Non-exponential benchmarking decay under quasi-static detuning

1. Statement

A qubit is benchmarked with sequences of m random Clifford gates, each sequence closed by the gate that inverts their ideal product. The signal S(m) is the probability of reading the initial state at the end, averaged over sequences and runs. The premises are these.

(P1) At fixed detuning x, an angular frequency, the sequence-averaged signal is B + A p(x)^m. The constants A > 0 and B describe preparation and readout. They are known and depend on neither x nor m.

(P2) The depolarising parameter is p(x) = exp(−cx²), with c > 0.

(P3) The detuning is constant within each sequence. From run to run it is Gaussian with mean zero and variance s², independently of the gates drawn.

Write ⟨…⟩ for the average over x, put a = cs², and let G(m) = [S(m) − B]/A be the normalised signal. Then

S(m) = B + A(1 + 2am)^(−1/2).   (1)

For am ≫ 1, G(m) approaches (2am)^(−1/2), so the tail is a power law. The gate error r(x), defined as the infidelity of one gate averaged over pure input states, has the mean

⟨r⟩ = [G(0) − G(1)]/2 = [1 − (1 + 2a)^(−1/2)]/2 = a/2 − 3a²/4 + O(a³).   (2)

Where a derivative or a non-integer length appears, m is treated as continuous in (1). The initial slope is S′(0) = −Aa, so ⟨r⟩ = −G′(0)/2 to first order in a.

The start of the curve thus sets the mean gate error. One exponential with the same A and B, matched at a length beyond m = 1 or fitted to several lengths by least squares, returns a smaller value. Section 3 makes this mistake, and Section 6 proves the statements above.

2. A model germanium hole spin

A hole spin in a germanium quantum dot is modelled as a two-level system with Zeeman splitting g μ_B B_z, where μ_B is the Bohr magneton and B_z = 0.5 T is the magnetic field. An electric field fluctuation δE changes the g factor by κ δE. The fluctuation is Gaussian with mean zero and standard deviation σ_E, and it is frozen during a sequence. In the frame rotating at the mean Larmor frequency the Hamiltonian between pulses is ħxσ_Z/2, with σ_Z a Pauli matrix and

x = κ μ_B B_z δE/ħ,   s = κ μ_B B_z σ_E/ħ.   (3)

Each gate is a perfect, instantaneous Clifford rotation followed by a wait τ, during which the spin turns about Z by the angle θ = xτ. The closing gate is perfect and is followed at once by readout. There is no other gate error. Section 6 shows that this model obeys (P1), and that it obeys (P2) to second order in θ with c = τ²/3.

The assumed parameters are κ = 50 nm/V, σ_E = 1000 V/m and τ = 50 ns. All numbers below belong to this model and are not properties of germanium. They give s = 2.20 × 10⁶ rad/s, a root-mean-square angle sτ = 0.110 rad per gate, and

a = s²τ²/3 = 0.00403.

The curve (1) with this value of a serves as noise-free data.

3. A wrong attempt

The following argument is wrong, and so is the number it reaches. It tries to extract the mean gate error from the data.

(W1) At fixed x the normalised signal is p(x)^m and the gate error is r(x) = [1 − p(x)]/2.

(W2) The mean gate error is therefore ⟨r⟩ = (1 − ⟨p⟩)/2.

(W3) Averaging over x replaces p by ⟨p⟩, so the data follow one exponential, G(m) = ⟨p⟩^m = exp(−γm).

(W4) The data start at G(0) = 1 and fall to 1/e at m_e = 793 gates. The exponential through these two points has the rate γ = 1/m_e = 0.00126 per gate.

(W5) Since ⟨p⟩ = exp(−γ), the mean gate error equals

r_fit = [1 − exp(−γ)]/2.   (4)

The wrong answer is a mean gate error of 6.30 × 10⁻⁴, or a mean gate fidelity of 99.937 percent.

4. The symptom

The mean gate error is a property of one gate and of the distribution of x. It cannot depend on the length of the sequences used to measure it, yet r_fit does.

The table repeats the fit for four maximum lengths M. The two-point fit passes through G(0) and G(M). The least-squares fit adjusts γ alone, with equal weights, at the ten lengths M/10, 2M/10, …, M. Each rate is converted by (4).

M | G(M) | r_fit, two points | r_fit, least squares
10 | 0.962 | 0.00193 | 0.00195
100 | 0.744 | 0.00148 | 0.00158
1000 | 0.332 | 5.51 × 10⁻⁴ | 7.43 × 10⁻⁴
10000 | 0.111 | 1.10 × 10⁻⁴ | 3.31 × 10⁻⁴

With the gates unchanged, the two-point value falls by a factor of 17.6 from the first row to the last. The least-squares value falls by a factor of 5.89.

The residuals of the fit in (W4) show the same defect. At m_e/2 the data lie below the exponential, at 0.488 against 0.607. At 2m_e they lie above it, at 0.269 against 0.135. Any function exp(−γm) obeys G(2m) = G(m)², and the data violate this relation at m = m_e, so no other choice of γ can describe them.

The data fall faster than the exponential of (W4) at first, cross it at m_e = 793 gates and then stay above it in a slow tail. The figure shows both against m for a = 0.00403, together with (1 − 2⟨r⟩)^m, the exponential that has the true mean gate error (2). That curve follows the data only at the start and then drops far below them.

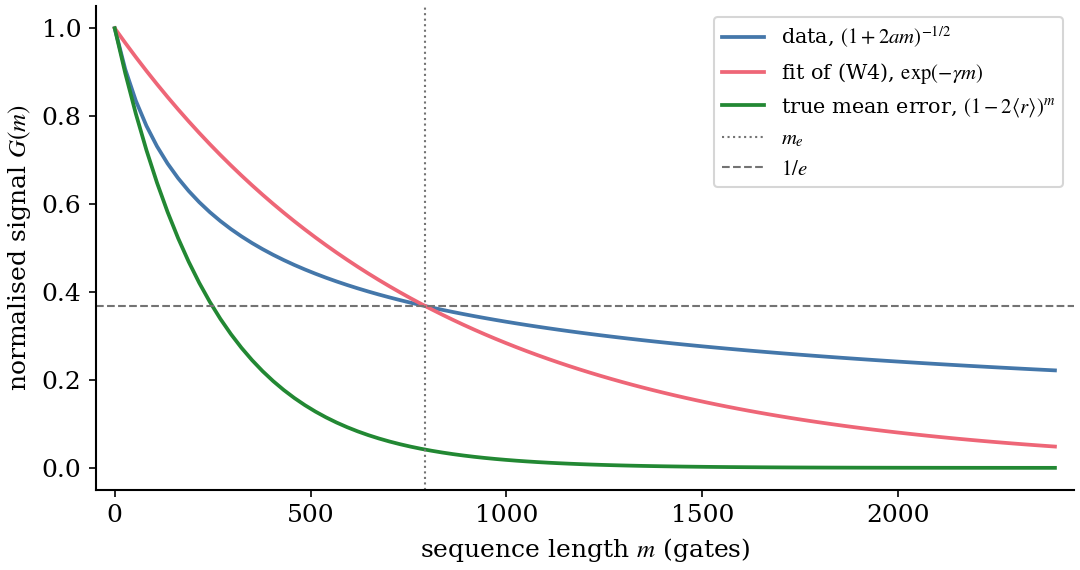

5. The faulty line

Lines (W1) and (W2) are correct. The fault is in (W3), which uses ⟨p⟩^m in place of ⟨p^m⟩. By (P3) all m gates of a sequence share one value of x, so the power must be taken before the average.

For m > 1 the function p^m is strictly convex on p > 0. Jensen's inequality then gives ⟨p^m⟩ > ⟨p⟩^m whenever p fluctuates. At m = 2 the difference is the variance of p:

⟨p²⟩ − ⟨p⟩² = (1 + 4a)^(−1/2) − (1 + 2a)^(−1) = 2a² + O(a³).

Line (W4) still defines a number γ, but exp(−γ) is not ⟨p⟩. Line (W5) therefore gives the name of mean gate error to a different quantity.

6. The mended derivation

Step 1. The signal at fixed detuning.

On the Bloch vector, the single-qubit Clifford gates act as the rotations that map a cube onto itself. Let C₁, …, C_m be drawn independently and uniformly from them. Let R be the rotation by θ about Z, and put D_j = C_j ⋯ C₁. The closing gate is D_m⁻¹, and the whole sequence is

D_m⁻¹ R C_m ⋯ R C₁ = (D_m⁻¹ R D_m) ⋯ (D₁⁻¹ R D₁).

Whatever the earlier gates were, a uniform C_j makes D_j uniform. The D_j are therefore independent, and the average of the product is the product of the averages.

The average of D⁻¹RD over the group commutes with every rotation of the cube. Commuting with the half turns about X, Y and Z makes it diagonal. Commuting with the threefold rotation that permutes the axes makes its diagonal entries equal. Its trace is that of R, so it is p times the identity, with

p = (Tr R)/3 = (1 + 2 cos θ)/3.   (5)

The averaged Bloch vector shrinks by p^m. A readout probability is a constant plus a linear function of that vector, which gives (P1). Expanding (5),

ln p = −θ²/3 + O(θ⁴).

The first term is (P2) with c = τ²/3.

If x were drawn afresh for every gate, the average over x would also factorise and give ⟨p⟩^m. Line (W3) describes that kind of noise, which (P3) excludes.

Step 2. The gate error.

A pure state with Bloch vector n has fidelity (1 + n·Rn)/2 with its rotated image. The average of n·Rn over the unit sphere is (Tr R)/3 = p. Hence r(x) = [1 − p(x)]/2. This relation is linear in p, so ⟨r⟩ = (1 − ⟨p⟩)/2.

Step 3. The average over detuning.

By (P1) to (P3), with the integral over all real x,

G(m) = ⟨p^m⟩ = (2πs²)^(−1/2) ∫ exp[−x²/(2s²) − mcx²] dx.

The exponent is −(1 + 2am)x²/(2s²). The integral is therefore [2πs²/(1 + 2am)]^(1/2), and G(m) = (1 + 2am)^(−1/2). This proves (1).

For am ≫ 1 the factor exp(−mcx²) is much narrower than the distribution of x. It selects runs near x = 0, where the probability density is (2πs²)^(−1/2), over an effective width [π/(cm)]^(1/2). The product of density and width is the tail (2am)^(−1/2).

Step 4. The initial slope.

At m = 1 the power and the average do commute, and G(1) = ⟨p⟩. With G(0) = 1, Step 2 gives ⟨r⟩ = [G(0) − G(1)]/2, which is (2). The local decay rate is

Γ(m) = −d ln G/dm = ⟨cx² p^m⟩/⟨p^m⟩ = a/(1 + 2am).   (6)

At m = 0 every run has equal weight, so Γ(0) = ⟨cx²⟩ = a and S′(0) = −Aa. At larger m the weight p^m suppresses the runs with large detuning. The local rate then describes the runs that still carry signal, whose weighted variance is s²/(1 + 2am).

Step 5. Why the fits fall short.

The exponential through G(0) and G(M) has the rate

λ(M) = −[ln G(M)]/M = ln(1 + 2aM)/(2M).   (7)

This is the average of Γ over the interval from 0 to M. Since Γ decreases strictly, so does λ. At M = 1, exp(−λ) = ⟨p⟩ and (4) returns ⟨r⟩. For every M > 1 it returns less.

A least-squares fit at two or more distinct lengths m_k ≥ 1 minimises Q = Σ [exp(−γm_k) − G(m_k)]², whose derivative is

dQ/dγ = −2 Σ m_k exp(−γm_k) [exp(−γm_k) − G(m_k)].

Here G(m_k) = exp[−λ(m_k) m_k]. If γ is at least the largest λ(m_k), no bracket is positive and at least one is negative, so Q is rising. If γ is at most the smallest λ(m_k), Q is falling. The minimum lies strictly between these two rates and hence below λ(1). The least-squares fit also gives r_fit < ⟨r⟩.

Step 6. The correct reading of the data.

By (1), G(m)^(−2) = 1 + 2am is a straight line in m. Under (P1) to (P3) any length m > 0 therefore gives

a = [G(m)^(−2) − 1]/(2m),   (8)

and (2) converts a into the mean gate error. The result is independent of the length chosen, which removes the symptom.

7. The size of the error

At the point used in (W4), G^(−2) = e², and (8) gives a = (e² − 1)/(2m_e) = 0.00403. The correct mean gate error of the model hole spin is then

⟨r⟩ = 0.00200,

a mean gate fidelity of 99.800 percent. This error is 3.18 times the wrong answer 6.30 × 10⁻⁴. Against a target of 0.001 per gate, the wrong answer passes and the true mean fails.

The rate in (W4) is γ = 2a/(e² − 1). As a → 0 the ratio ⟨r⟩/r_fit therefore tends to (e² − 1)/2 = 3.19. Weaker noise or faster gates do not remove the discrepancy, because the 1/e point moves to longer sequences in proportion to 1/a.

For a two-point fit at length M, equations (2), (4) and (7) give, for a → 0 at fixed aM,

⟨r⟩/r_fit → 2aM/ln(1 + 2aM).   (9)

This ratio is 1 + aM to first order in aM, and it grows without bound with aM. The two-point fit thus approximates the mean when M ≪ 1/a, and here 1/a = 248 gates. For the four rows of the table, (2) exceeds the two-point values by factors of 1.04, 1.36, 3.64 and 18.2. It exceeds the least-squares values by factors of 1.03, 1.27, 2.70 and 6.05.

These factors do not come from replacing (5) by (P2). With (5) itself, ⟨cos θ⟩ = exp(−s²τ²/2) gives a mean error [1 − exp(−s²τ²/2)]/3 = 0.00201, which differs from (2) by 0.30 percent. The Gaussian average of the m-th power of (5), integrated numerically at the four lengths M, differs from G(M) by at most 0.037 percent of its value.

The slip also distorts the dependence on magnetic field. By (3), doubling B_z doubles s and multiplies a by 4. The mean gate error of the model then rises by a factor of 3.93, while the two-point fit at M = 1000 reports a rise by a factor of 1.59.